# The geometric phase as an interference switch in ultracold H + H₂

A collision H + H₂($v=4$, $j=0$) → H + H₂($v'$, $j'$) can reach one final level along paths that pass a conical intersection in different ways. Here $v$ and $j$ are the vibrational and rotational quantum numbers of the molecule. We derive the ratio of the rate coefficient with the geometric phase, $k_G$, to the rate coefficient without it, $k_N$, as the collision energy goes to zero. At each **Predict**, write down an answer before reading on.

## 1. Coordinates and premises

Let $r_{23}$, $r_{31}$ and $r_{12}$ be the distances between the three protons. With $\omega=e^{2\pi i/3}$, define $\rho\ge 0$ and an angle $\varphi$ by

$$\rho\,e^{i\varphi}=-\left(r_{23}^2+\omega\,r_{31}^2+\omega^2 r_{12}^2\right).$$

Because $1+\omega+\omega^2=0$, the condition $\rho=0$ picks out the equilateral triangles. We call this line of shapes the *seam*. When proton 1, 2 or 3 moves far from the other two, $\varphi$ tends to $0$, $2\pi/3$ or $4\pi/3$. These three regions are the *valleys*. A cyclic relabelling of the protons advances $\varphi$ by $2\pi/3$, and the swap of protons 2 and 3 reverses $\varphi$.

The results hold under the following premises.

- **P1.** The electronic Hamiltonian is real. Its two lowest states intersect conically on the seam, and the lowest state is nondegenerate elsewhere. In a valley this state is even under exchange of the two protons of the molecule.
- **P2.** The nuclei move on the lowest surface, with coupling to higher states dropped. A hard wall excludes a thin tube around the seam, and breakup into three atoms is energetically closed.
- **P3.** The protons are identical spin-1/2 fermions, and no spin enters the Hamiltonian. We take $j'$ even, so the molecule is in a nuclear spin singlet before and after the collision.
- **P4.** The interaction vanishes when the atom–molecule distance $R$ exceeds a radius $b$. Each channel has the reduced mass $\mu=2m_{\mathrm H}/3$, where $m_{\mathrm H}$ is the atomic mass. The collision energy is $E=\hbar^2q^2/2\mu$.
- **P5.** We keep the entrance s wave and drop higher partial waves. With $j=0$ the total angular momentum is then zero, so the exit orbital angular momentum equals $j'$. Each final level therefore has a single amplitude.
- **P6.** The final level lies below the initial one by $\Delta E>0$, so its wave number is $q_f=\sqrt{2\mu(E+\Delta E)}/\hbar$. No other channel opens at $E=0$.
- **P7.** With outgoing or decaying waves imposed in all channels except the entrance, the solution inside $R=b$ is unique up to normalisation and smooth in $E$ near $E=0$. At $E=0$ it has a nonzero outgoing wave in the chosen final channel, both with and without the geometric phase.

## 2. The sign change

Close to the seam we take the cone of P1 in the linear form

$$H_{\mathrm{el}}=W_0\begin{pmatrix}1&0\\0&1\end{pmatrix}+\kappa\rho\begin{pmatrix}\cos\varphi&\sin\varphi\\ \sin\varphi&-\cos\varphi\end{pmatrix},\qquad \kappa>0,$$

in a real orthonormal basis of two electronic states. The eigenvalues are $W_0\pm\kappa\rho$. Multiplying out and using the angle-difference formulas shows that the lower one has the eigenvector

$$\psi(\varphi)=\begin{pmatrix}-\sin(\varphi/2)\\ \cos(\varphi/2)\end{pmatrix}.$$

> **Predict.** Carry the nuclei once around the seam. What happens to $\psi$, and what must the nuclear wave function do in response?

The half angles give $\psi(\varphi+2\pi)=-\psi(\varphi)$. This sign is the geometric phase. A real, normalised, nondegenerate eigenvector returns to itself up to a sign after a closed loop, and a sign cannot vary continuously. Deforming the loop therefore preserves it, so a wide loop that circles the seam once gives the same minus sign. The product $\chi\psi$ of the nuclear and electronic functions must be single-valued, so $\chi$ changes sign too.

To find the equation for $\chi$, use mass-scaled coordinates with a common mass $M$, insert $\chi\psi$ in the Schrödinger equation and project on $\psi$. Differentiating $\langle\psi|\psi\rangle=1$ for real $\psi$ gives $\langle\psi|\nabla\psi\rangle=0$, and differentiating again gives $\langle\psi|\nabla^2\psi\rangle=-\langle\nabla\psi|\nabla\psi\rangle$. With $W$ the lowest surface and $E_{\mathrm{tot}}$ the total energy,

$$\left[-\frac{\hbar^2}{2M}\nabla^2+W+\frac{\hbar^2}{2M}\langle\nabla\psi|\nabla\psi\rangle\right]\chi=E_{\mathrm{tot}}\,\chi. \tag{1}$$

The sign of $\psi$ drops out of this operator. We can thus define two problems with the same equation (1). Problem G includes the sign change. Problem N treats $\psi$ as if it returned to itself. They differ in their boundary condition.

## 3. Six valleys and one sign

Let $\varphi$ run from $0$ to $4\pi$. On this *double cover* $\psi$ is single-valued, and there are six valleys at $\varphi=2\pi m/3$, with the index $m$ taken modulo 6. Let $T$ be the cyclic relabelling that carries valley $m$ into valley $m+1$. Then $T^3$ is one circuit of the seam and $T^6=1$.

The electronic Hamiltonian depends on the positions of the protons and is unchanged by relabelling them. Hence $T\psi$ is again a real, normalised lowest eigenvector:

$$T\psi=\eta\,\psi,\qquad \eta=\pm1.$$

By continuity $\eta$ is the same at all geometries.

> **Predict.** One application of $T$ covers a third of a circuit. Which value of $\eta$ belongs to each problem?

Three applications give $T^3\psi=\eta^3\psi=\eta\psi$. A circuit reverses $\psi$ in G and leaves it unchanged in N, so

$$\eta_G=-1,\qquad \eta_N=+1.$$

Each step from one valley to the next thus carries a minus sign in G.

Now solve (1) on the double cover with a wave incident in valley 0 and in no other valley. Call the solution $\chi_0$. Let $F_m$ be its outgoing amplitude for the level $(v',j')$ in valley $m$, where the channel functions of valley $m$ are the images under $T^m$ of those of valley 0. The six numbers $F_m$ do not depend on $\eta$, because (1) does not.

## 4. The even and odd amplitudes

In valley 0, protons 2 and 3 form a singlet, and we take the spin of proton 1 to be up. This spin state and its images $s_n=T^ns_0$ are

$$s_0=\frac{|{\uparrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\uparrow}\rangle}{\sqrt2},\quad s_1=\frac{|{\downarrow\uparrow\uparrow}\rangle-|{\uparrow\uparrow\downarrow}\rangle}{\sqrt2},\quad s_2=\frac{|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt2},$$

with $s_{n+3}=s_n$. Two different states in this list share one basis vector, with opposite signs. Their overlap is therefore $-1/2$, and

$$w_n\equiv\langle s_0|s_n\rangle=\cos\frac{2\pi n}{3}.$$

A cyclic permutation of three fermions is even, so the total state must be unchanged by $T$. We obtain such a state by summing over the six images:

$$\Psi=\sum_{n=0}^{5}T^n(\chi_0\,\psi\,s_0)=\psi\sum_{n=0}^{5}\eta^n\,(T^n\chi_0)\,s_n.$$

Being unchanged by $T^3$, this state is single-valued. The swap of protons 2 and 3 leaves $\chi_0\psi$ unchanged, by P1 and $j=0$. It also reverses $s_0$ and turns $T$ into $T^{-1}$. It therefore reverses $\Psi$, as P3 requires. In valley 0 the incident wave comes from the term $n=0$ and keeps its normalisation.

> **Predict.** Collect the outgoing singlet wave in valley 0. Which of the $F_m$ enter with different signs in N and G?

The function $T^n\chi_0$ has the outgoing amplitude $F_{-n}$ in valley 0. Project on $s_0$, set $m=-n$ and use $w_{-m}=w_m$. The physical amplitude is

$$f_\eta=\sum_{m=0}^{5}\eta^m\,w_m\,F_m. \tag{2}$$

Terms with even $m$ are the same in both problems, and terms with odd $m$ change sign. Define

$$f_e=F_0-\tfrac12(F_2+F_4),\qquad f_o=F_3-\tfrac12(F_1+F_5).$$

Then

$$f_N=f_e+f_o,\qquad f_G=f_e-f_o. \tag{3}$$

The even amplitude collects paths with an even net number of steps between valleys, including the direct nonreactive collision $F_0$. The odd amplitude collects the rest, including the single exchanges $F_1$ and $F_5$ and the full circuit $F_3$. The geometric phase reverses their relative sign and leaves their moduli unchanged.

## 5. The threshold factor

We now need the energy dependence of these amplitudes. In valley 0, write the wave as a sum of terms $\sqrt{4\pi}\,u_c(R)/R$, each multiplied by a normalised channel function. The s-wave part of a unit plane wave is $\sin(qR)/(qR)$. The entrance channel $i$ and the final channel $f$ therefore have

$$u_i=\frac{\sin qR}{q}+g_\eta\,e^{iqR}\quad(R\ge b),\qquad u_f\to f_\eta\,e^{iq_fR}\quad(R\to\infty), \tag{4}$$

where $g_\eta$ is the elastic amplitude.

Consider the inner solution of P7, and let $t_c$ be its outgoing amplitude in an open channel $c\ne i$ of wave number $q_c$. No net flux leaves the inner region. The valleys carry equal fluxes by symmetry, so the net flux in valley 0 vanishes:

$$\operatorname{Im}\left(u_i^*u_i'\right)_{R=b}+\sum_{c\ne i}q_c|t_c|^2=0.$$

The sum is positive by P7. Hence $u_i(b)\ne0$, and we may normalise the inner solution to $u_i(b)=1$. With this normalisation, call its entrance slope $L_\eta=u_i'(b)$ and its outgoing amplitude in the chosen final channel $t_\eta$. The flux balance becomes

$$\operatorname{Im}L_\eta=-\sum_{c\ne i}q_c|t_c|^2<0. \tag{5}$$

Both $L_\eta$ and $t_\eta$ are smooth in $E$, so they differ from their threshold values by terms of order $q^2$.

> **Predict.** Which combination of $u_i$ and $u_i'$ removes the unknown $g_\eta$ from (4)? Does the resulting $f_\eta$ vanish, diverge or stay finite as $q\to0$?

The operator $d/dR-iq$ annihilates $e^{iqR}$, so

$$u_i'-iq\,u_i=\cos qR-i\sin qR=e^{-iqR}.$$

The scattering solution is the normalised inner solution multiplied by its own value $u_i(b)$. Matching at $R=b$ gives $u_i(b)\,(L_\eta-iq)=e^{-iqb}$. Since $f_\eta=t_\eta\,u_i(b)$,

$$f_\eta=\frac{t_\eta\,e^{-iqb}}{L_\eta-iq}. \tag{6}$$

By (5), $L_\eta$ cannot vanish at $E=0$. Thus $f_N$ and $f_G$ tend to finite, nonzero constants. By (3), $f_e=(f_N+f_G)/2$ and $f_o=(f_N-f_G)/2$ tend to constants as well.

The incoming part of $u_i$ is $-e^{-iqR}/(2iq)$. Normalising the incoming and outgoing waves to unit flux turns the two amplitudes into contributions to the scattering matrix,

$$S_e=2i\sqrt{q\,q_f}\;f_e,\qquad S_o=2i\sqrt{q\,q_f}\;f_o.$$

The two classes of paths share the threshold factor $\sqrt q$, which comes from the entrance channel that both use.

## 6. The Wigner law and the rate ratio

The outgoing flux in the final channel is $4\pi(\hbar q_f/\mu)|f_\eta|^2$, and the incident flux density is $\hbar q/\mu$. Their quotient is the cross section. Multiplying it by the collision speed $\hbar q/\mu$ gives the rate coefficient at energy $E$:

$$\sigma_\eta=4\pi\frac{q_f}{q}|f_\eta|^2,\qquad k_\eta=\frac{4\pi\hbar q_f}{\mu}|f_\eta|^2. \tag{7}$$

> **Predict.** Can the geometric phase change the power of $E$ in the cross section at threshold?

Under P7 it cannot. In both problems $|f_\eta|^2$ and $q_f$ tend to nonzero constants, so $\sigma_\eta\propto E^{-1/2}$ and $k_\eta$ tends to a constant. This is the Wigner law for an exoergic s-wave collision. The geometric phase acts on its coefficient.

The approach to the limit follows from (6). Since $|L_\eta-iq|^2=|L_\eta|^2-2q\operatorname{Im}L_\eta+q^2$,

$$k_\eta(E)=k_\eta(0)\left[1-2\beta_\eta q+O(q^2)\right],\qquad \beta_\eta=-\left.\frac{\operatorname{Im}L_\eta}{|L_\eta|^2}\right|_{E=0}>0. \tag{8}$$

If $f_e$ or $f_o$ vanishes at threshold, (3) gives equal rates there. Otherwise define a modulus ratio $r$ and a relative phase $D$ by

$$\lim_{E\to0}\frac{f_o}{f_e}=r\,e^{iD}.$$

> **Predict.** Form $k_G/k_N$ from (3) and (7). Which factors survive?

The factor $4\pi\hbar q_f/\mu$ cancels, and so does $|f_e|^2$. What remains is $|1-re^{iD}|^2/|1+re^{iD}|^2$. Expanding the squared moduli gives the result

$$\boxed{\;\lim_{E\to0}\frac{k_G}{k_N}=X(r,D)=\frac{1+r^2-2r\cos D}{1+r^2+2r\cos D}\;} \tag{9}$$

The constants $r$ and $D$ are fixed by the inner quantities $t_\eta$ and $L_\eta$ at $E=0$. At small finite energy, (8) gives

$$\frac{k_G}{k_N}=X(r,D)\left[1-2(\beta_G-\beta_N)\,q+O(q^2)\right]. \tag{10}$$

## 7. Bounds and the switch

> **Predict.** At fixed $r$, which phases make the ratio smallest and largest? Is $r$ near 1 enough for a large effect?

The function $X$ is even and $2\pi$-periodic in $D$, and

$$\frac{\partial X}{\partial D}=\frac{4r(1+r^2)\sin D}{(1+r^2+2r\cos D)^2}$$

is positive for $0<D<\pi$. The minimum therefore lies at $D=0$ and the maximum at $D=\pi$. For $r\ne1$,

$$\left(\frac{1-r}{1+r}\right)^{2}\le X\le\left(\frac{1-r}{1+r}\right)^{-2}. \tag{11}$$

At $D=\pi/2$ the ratio is 1 for any $r$, so equal moduli are not enough. To see the two requirements together, use the half-angle formulas to write

$$X=\frac{(1-r)^2+4r\sin^2(D/2)}{(1-r)^2+4r\cos^2(D/2)}.$$

Put $r=1-\epsilon$ and $D=n\pi+\delta$, with $n$ an integer. To leading order in the small quantities $\epsilon$ and $\delta$,

$$X\simeq\frac{\epsilon^2+\delta^2}{4}\quad(n\text{ even}),\qquad X\simeq\frac{4}{\epsilon^2+\delta^2}\quad(n\text{ odd}).$$

For even $n$ the two amplitudes add in N and nearly cancel in G, so the geometric phase switches the channel **off**. For odd $n$ they nearly cancel in N and add in G, so it switches the channel **on**.

Suppose we ask for a contrast of at least $\Lambda>1$, meaning $X\ge\Lambda$ or $X\le1/\Lambda$. Rearranging (9) gives the condition

$$\frac{2r}{1+r^2}\,|\cos D|\ge\frac{\Lambda-1}{\Lambda+1}.$$

Neither factor on the left exceeds 1, so each must reach the right-hand side separately. Solving the quadratic inequality for $r$ gives the necessary conditions

$$\frac{\sqrt\Lambda-1}{\sqrt\Lambda+1}\le r\le\frac{\sqrt\Lambda+1}{\sqrt\Lambda-1},\qquad |\cos D|\ge\frac{\Lambda-1}{\Lambda+1}.$$

## 8. Numerical illustration

Take a model of H + H₂($v=4$, $j=0$) → H + H₂($v'=3$, $j'=0$) with these two channels in each valley. Collect their radial functions in valley $m$ in the column $\mathbf u_m=(u_i,u_f)^{\mathsf T}$. Represent the inner region by the boundary condition

$$\mathbf u_m'=Y_0\,\mathbf u_m+Y_1\left(\mathbf u_{m-1}+\mathbf u_{m+1}\right)\quad\text{at }R=b,$$

$$Y_0=\begin{pmatrix}A_0&C_0\\C_0&B_0\end{pmatrix},\qquad Y_1=\begin{pmatrix}A_1&C_1\\C_1&B_1\end{pmatrix}.$$

The matrices are independent of energy. They are real and symmetric, which conserves flux. The entry $C_0$ drives vibrational relaxation within a valley, and $C_1$ drives relaxation with exchange of a proton.

> **Predict.** Apply the weights of (2) to the six boundary conditions. What single matrix replaces $Y_0$ and $Y_1$?

Form $\mathbf U=\sum_m\eta^m w_m\mathbf u_m$, whose outgoing amplitude in the final channel is $f_\eta$. Since $w_{m-1}+w_{m+1}=-w_m$ and $\eta^{m\pm1}=\eta\,\eta^m$, the six conditions give

$$\mathbf U'=(Y_0-\eta Y_1)\,\mathbf U.$$

Write the entries of this matrix as $A_\eta=A_0-\eta A_1$, and likewise $B_\eta$ and $C_\eta$. Set $U_i(b)=1$ and impose the outgoing condition $U_f'=iq_fU_f$. The second row gives $U_f(b)=C_\eta/(iq_f-B_\eta)$, and the first row gives the entrance slope. Thus

$$t_\eta=\frac{C_\eta\,e^{-iq_fb}}{iq_f-B_\eta},\qquad L_\eta=A_\eta+\frac{C_\eta^2}{iq_f-B_\eta}.$$

These satisfy $\operatorname{Im}L_\eta=-q_f|t_\eta|^2$, as (5) demands. Substitution in (6) gives

$$f_\eta=-\frac{C_\eta\,e^{-i(q+q_f)b}}{(A_\eta-iq)(B_\eta-iq_f)-C_\eta^2}. \tag{12}$$

The radius $b$ appears in a phase common to N and G, so it drops out of $r$, $D$ and the rates.

The atomic mass is given as 1.008 amu. We assume an energy release of 0.4 eV and the matrix entries below, with $C_0$ and $C_1$ chosen close together so that they nearly cancel in N. All the results that follow belong to this model.

| Assumed matrix | $A$ (Å⁻¹) | $B$ (Å⁻¹) | $C$ (Å⁻¹) |
|---|---|---|---|
| $Y_0$ | 1.0 | 2.0 | 0.6 |
| $Y_1$ | 0.1 | 1.0 | 0.5 |

At threshold the exit wave number is 11.3 Å⁻¹. Equation (12) gives $|f_N|$ = 0.00976 Å and $|f_G|$ = 0.0870 Å. The half sum and half difference of the complex amplitudes have the moduli $|f_e|$ = 0.0484 Å and $|f_o|$ = 0.0386 Å. Their quotient gives $r$ = 0.799 and $D/\pi$ = 0.994.

> **Predict.** Is this channel switched on or off? Where in the interval (11) does the ratio lie?

The phase is close to $\pi$, so the channel is switched on. Equation (11) confines the ratio between 0.0125 and 79.90. Equation (9) gives $X$ = 79.39, within one percent of the upper bound.

How does the strength of the switch depend on the relative phase? The plot shows the threshold ratio (9) against $D/\pi$ at the model's $r$ = 0.799 and at $r=1/2$ and $r=1/4$, with a vertical line at the model's phase, $D/\pi$ = 0.994. All curves pass through 1 at $D=\pm\pi/2$, while the dip at $D=0$ (off) and the peak at $D=\pi$ (on) become stronger and sharper as $r$ approaches 1.

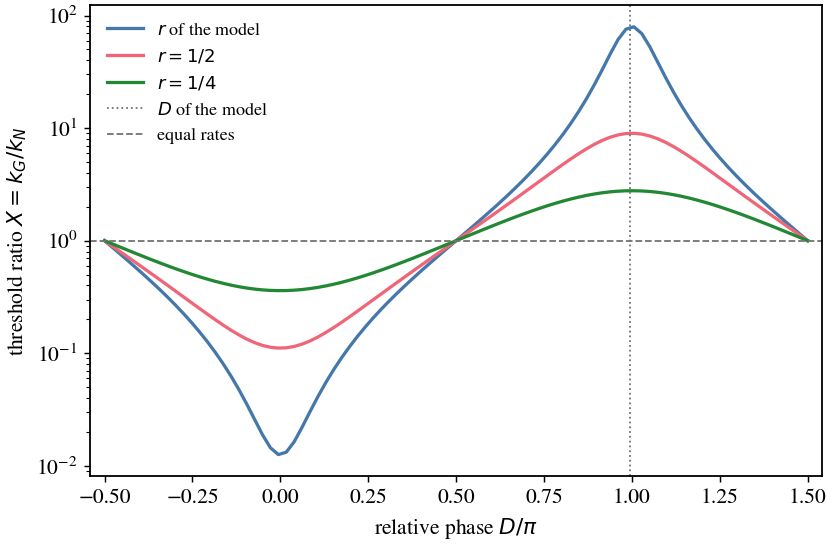

The s-wave cross sections and rates follow from (7) and (12), with $k_B$ the Boltzmann constant:

| $E/k_B$ (K) | $\sigma_G$ (Å²) | $k_N$ (cm³/s) | $k_G$ (cm³/s) | $k_G/k_N$ |
|---|---|---|---|---|
| 10⁻² | 64.6 | 1.283 × 10⁻¹³ | 1.015 × 10⁻¹¹ | 79.17 |
| 10⁻⁴ | 647 | 1.283 × 10⁻¹³ | 1.018 × 10⁻¹¹ | 79.37 |
| 10⁻⁶ | 6480 | 1.283 × 10⁻¹³ | 1.019 × 10⁻¹¹ | 79.39 |
| limit $E\to0$ | diverges | 1.283 × 10⁻¹³ | 1.019 × 10⁻¹¹ | 79.39 |

Each hundredfold drop in energy raises the cross section about tenfold, while both rates level off, as the Wigner law requires. The lengths in (8) are $\beta_G$ = 0.0858 Å and $\beta_N$ = 0.00108 Å. Since $\beta_G>\beta_N$, the ratio approaches its limit from below, in agreement with (10).

> **Predict.** Reverse the sign of $Y_1$. What becomes of the switch?

The matrices $Y_0-Y_1$ and $Y_0+Y_1$ trade places, and so do $f_N$ and $f_G$. Then $f_e$ is unchanged and $f_o$ changes sign, so $r$ stays the same and $D$ shifts by $\pi$. The threshold ratio becomes $1/X$ = 0.0126, and the geometric phase switches the same channel off.